**Power-law transmission of a partially amorphised waveguide cell**

**Result**

A crystalline phase-change patch of length L lies on a waveguide. One short light pulse enters the patch with energy E and turns its front section amorphous. Let A_c and A_a be the power absorption coefficients of the covered guide under crystalline and amorphous material, with 0 ≤ A_a < A_c. Let E_th be the pulse energy at which the first slice of the patch just switches. Then for

E_th ≤ E ≤ E_full, where E_full = E_th exp(A_c L),

the amorphous section has the length

ℓ = (1/A_c) ln(E/E_th),

and a weak probe sent through the cell afterwards has the transmission

T = exp(−A_c L) (E/E_th)^(1 − A_a/A_c).

Below E_th the transmission stays at exp(−A_c L). Above E_full it stays at exp(−A_a L).

**Premises and conventions**

The coordinate x runs along the guide from the patch entrance, x = 0, to its exit, x = L. All energies are those of light inside the guide, so E is counted at x = 0, after any coupling loss. Absorption coefficients refer to power, not to field amplitude, and have the unit of an inverse length. The logarithm ln is the natural one.

P1. Uniform patch. Before the pulse the whole patch is crystalline, and its cross-section and its coupling to the guided mode do not depend on x.

P2. Linear absorption. A slice of thickness dx absorbs the fraction A dx of the light entering it and passes on the rest. Here A is A_c for a crystalline slice and A_a for an amorphous one. Reflection, scattering and absorption outside the patch are left out.

P3. Frozen absorption. During the pulse every slice keeps the coefficient it had before the pulse, even if it melts meanwhile.

P4. Local heating. No heat passes from one slice to another along the guide before the final phase of each slice is settled.

P5. Sharp threshold. A slice ends amorphous if the pulse energy absorbed per unit length is at least q*, and otherwise keeps its phase. The value q* is the same for all slices and all pulse energies considered.

P6. Weak probe. The probe has the wavelength and mode of the pulse, hence the same two coefficients, and changes no phase.

**Proof**

Step 1: the pulse energy along the patch.

Let W(x) be the pulse energy that passes the position x. By P1 and P3 each slice absorbs with the coefficient A_c throughout the pulse. By P2 the fraction A_c dx is removed at every instant, and therefore also from the energy summed over the pulse:

W(x + dx) = W(x) − A_c W(x) dx.

Dividing by dx and letting dx go to zero gives

dW/dx = −A_c W, with W(0) = E.

The solution is

W(x) = E exp(−A_c x).

The shape of the pulse in time does not enter this step, because the absorbed fraction is the same at each instant.

Step 2: from absorbed heat to a threshold energy.

The energy absorbed per unit length is the loss of pulse energy per unit length:

q(x) = −dW/dx = A_c W(x) = A_c E exp(−A_c x).

By P4 no slice receives heat from another before the phase is settled, so P5 can be applied to each slice separately. The slice at x becomes amorphous if

A_c W(x) ≥ q*.

Define E_th = q*/A_c. The condition becomes

W(x) ≥ E_th.

At x = 0 it reads E ≥ E_th. This confirms that E_th is the entrance energy at which the first slice just switches.

Step 3: the switched length.

The function W(x) falls strictly with x. If the condition holds at one position, it therefore holds at every position in front of it, and the amorphous slices form one connected section that starts at x = 0. Its end lies where W equals the threshold:

E exp(−A_c ℓ) = E_th.

Taking logarithms gives

ℓ = (1/A_c) ln(E/E_th).

This end lies inside the patch or on its boundary if 0 ≤ ℓ ≤ L. The left inequality means E ≥ E_th. The right one means ln(E/E_th) ≤ A_c L, that is, E ≤ E_th exp(A_c L) = E_full.

For E < E_th even the first slice fails the condition, and nothing switches. For E > E_full the last slice still receives more than E_th, and the whole patch is amorphous.

Step 4: the probe.

After the pulse the cell consists of an amorphous section of length ℓ followed by a crystalline section of length L − ℓ. By P2 and P6 the probe power falls by the factor exp(−A_a ℓ) in the first and by exp(−A_c (L − ℓ)) in the second. The transmission is the product:

T = exp(−A_a ℓ − A_c L + A_c ℓ) = exp(−A_c L) exp((A_c − A_a) ℓ).

Inserting ℓ from Step 3 turns the last exponent into

(A_c − A_a) ℓ = (1 − A_a/A_c) ln(E/E_th).

Since exp(m ln y) = y^m for y > 0, it follows that

T = exp(−A_c L) (E/E_th)^(1 − A_a/A_c).

Step 5: the two ends of the range.

At E = E_th the power equals 1, and T = exp(−A_c L), the value of the crystalline patch. At E = E_full the ratio E/E_th is exp(A_c L), and

T = exp(−A_c L) exp(A_c L − A_a L) = exp(−A_a L),

the value of the amorphous patch. The power law thus joins both constant branches without a jump, which completes the proof.

**Consequences for programming**

Write γ = E/E_th and k = A_a/A_c, so that 0 ≤ k < 1 and T = exp(−A_c L) γ^(1 − k).

*Sensitivity.* Differentiating ln T = −A_c L + (1 − k) ln γ gives

d ln T / d ln E = 1 − k.

A small relative change of the pulse energy thus produces a relative change of transmission that is smaller by the factor 1 − k. This factor is the same at every intermediate level. For k = 0 the transmission is proportional to E.

*Energy for a chosen level.* Let τ be a target transmission between exp(−A_c L) and exp(−A_a L). Solving τ = exp(−A_c L) γ^(1 − k) for the energy gives

E = E_th [τ exp(A_c L)]^(1/(1 − k)).

Levels with a constant ratio of transmissions therefore need pulse energies with a constant ratio. For k > 0 the exponent 1/(1 − k) exceeds 1, so E is a convex function of τ. Equal steps of transmission then need energy steps that grow from level to level.

*Probe at another wavelength.* Suppose that P6 is changed and the probe has its own coefficients B_c and B_a. The length ℓ is still set by the pulse, while Step 4 uses the probe coefficients. The result is

T_probe = exp(−B_c L) γ^((B_c − B_a)/A_c).

The denominator remains A_c, because it comes from the decay of the programming pulse.

*Energy balance.* The heat absorbed in the section that switches is the difference of the pulse energies at its two ends:

W(0) − W(ℓ) = E − E_th.

The least heat that meets the threshold in every slice of this section is

q* ℓ = A_c E_th ℓ = E_th ln γ.

The excess over this least heat is

E − E_th − E_th ln γ = E_th (γ − 1 − ln γ).

It is not negative, since ln γ ≤ γ − 1. It arises because the slices near the entrance absorb more than the last slice to switch: at x = 0 the absorbed heat per length is γ q*.

**Several equal pulses**

The single-pulse law can be extended to a train of pulses, each of energy E > E_th, under two further premises. The cell returns to its starting temperature between pulses, and slices that are already amorphous remain so.

Let ℓ_N be the amorphous length after N pulses, with ℓ_0 = 0. The next pulse first crosses the amorphous section, where P3 now assigns the coefficient A_a. Behind that section its energy is

W(x) = E exp(−A_a ℓ_N − A_c (x − ℓ_N)), for x ≥ ℓ_N.

The crystalline slices there obey the threshold condition of Step 2. Setting W(ℓ_(N+1)) = E_th and taking logarithms gives

A_a ℓ_N + A_c (ℓ_(N+1) − ℓ_N) = ln γ,

and after division by A_c

ℓ_(N+1) = (1 − k) ℓ_N + (1/A_c) ln γ.

Take k > 0 and define Λ = (1/A_a) ln γ. Since k Λ = (1/A_c) ln γ, the recursion can be written as

ℓ_(N+1) − Λ = (1 − k)(ℓ_N − Λ).

Starting from ℓ_0 = 0, repeated use gives

ℓ_N = Λ [1 − (1 − k)^N].

The length grows with each pulse, because 0 < 1 − k < 1. The formula applies as long as its value does not exceed L. Once the calculated end lies beyond L, every remaining crystalline slice has received at least E_th, and the patch is fully amorphous.

Step 4 holds for any amorphous length, so the transmission after N pulses is

T_N = exp(−A_c L) exp((A_c − A_a) ℓ_N) = exp(−A_c L) γ^(m_N),

with

m_N = (1 − k)[1 − (1 − k)^N]/k.

For N = 1 this gives m_1 = 1 − k, the single-pulse exponent. For N = 2 the bracket equals k(2 − k), so that ℓ_2 = (2 − k)(1/A_c) ln γ and m_2 = (1 − k)(2 − k).

**Numerical illustration: an Ag-In-Sb-Te patch on a Si3N4 waveguide**

Consider a model cell of this kind with a patch length L = 4 µm. The assumed model parameters are A_c = 0.4 µm⁻¹, A_a = 0.04 µm⁻¹ and E_th = 100 pJ. The results below belong to this model cell and are not measured properties of the alloy.

The ratio of the coefficients is k = 0.100, and the exponent is 1 − k = 0.900. The crystalline patch transmits exp(−A_c L) = 0.202, and the fully amorphous patch transmits exp(−A_a L) = 0.852. Full switching by one pulse needs

E_full = E_th exp(A_c L) = 495 pJ.

A pulse of E = 200 pJ lies between E_th and E_full, with γ = 2. It switches the length

ℓ = (1/A_c) ln γ = 1.73 µm

and leaves the transmission

T = 0.202 × 2^0.900 = 0.377.

The switched section absorbs E − E_th = 100 pJ. Of this, 69.3 pJ is the least heat for switching, and 30.7 pJ is excess.

To reach a transmission of 0.5 with one pulse from the crystalline state, the inverse formula asks for E = 274 pJ.

The pulse energy E is varied in the plot, which shows the transmission T after one pulse on the crystalline patch, with L = 4 µm, A_c = 0.4 µm⁻¹, A_a = 0.04 µm⁻¹ and E_th = 100 pJ held fixed. The transmission is constant up to E_th, rises along the power law between the two marked energies, and is constant again above E_full.

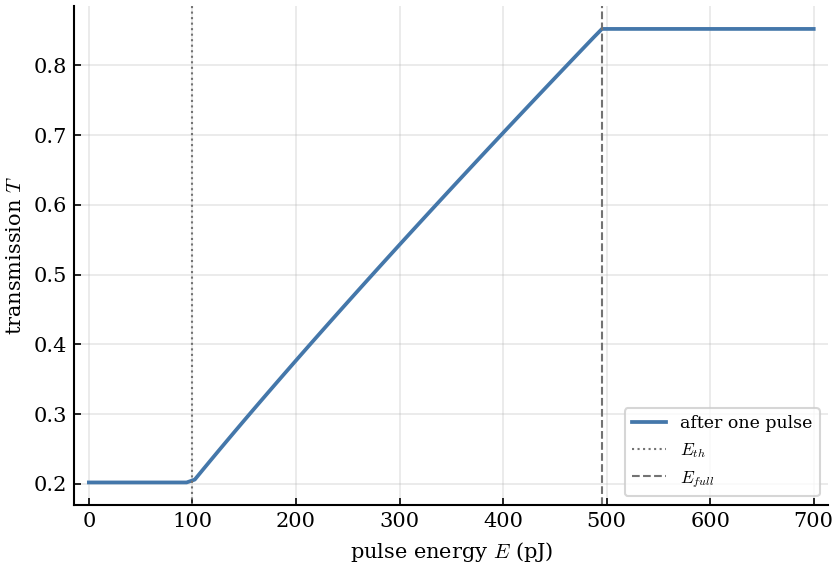

If instead the pulse of 200 pJ is repeated once under the premises for pulse trains, the amorphous length becomes ℓ_2 = 3.29 µm and the transmission becomes T_2 = 0.661. For a third equal pulse the formula gives an end at 4.70 µm, beyond the patch exit. The third pulse therefore completes the switching, and the transmission reaches 0.852.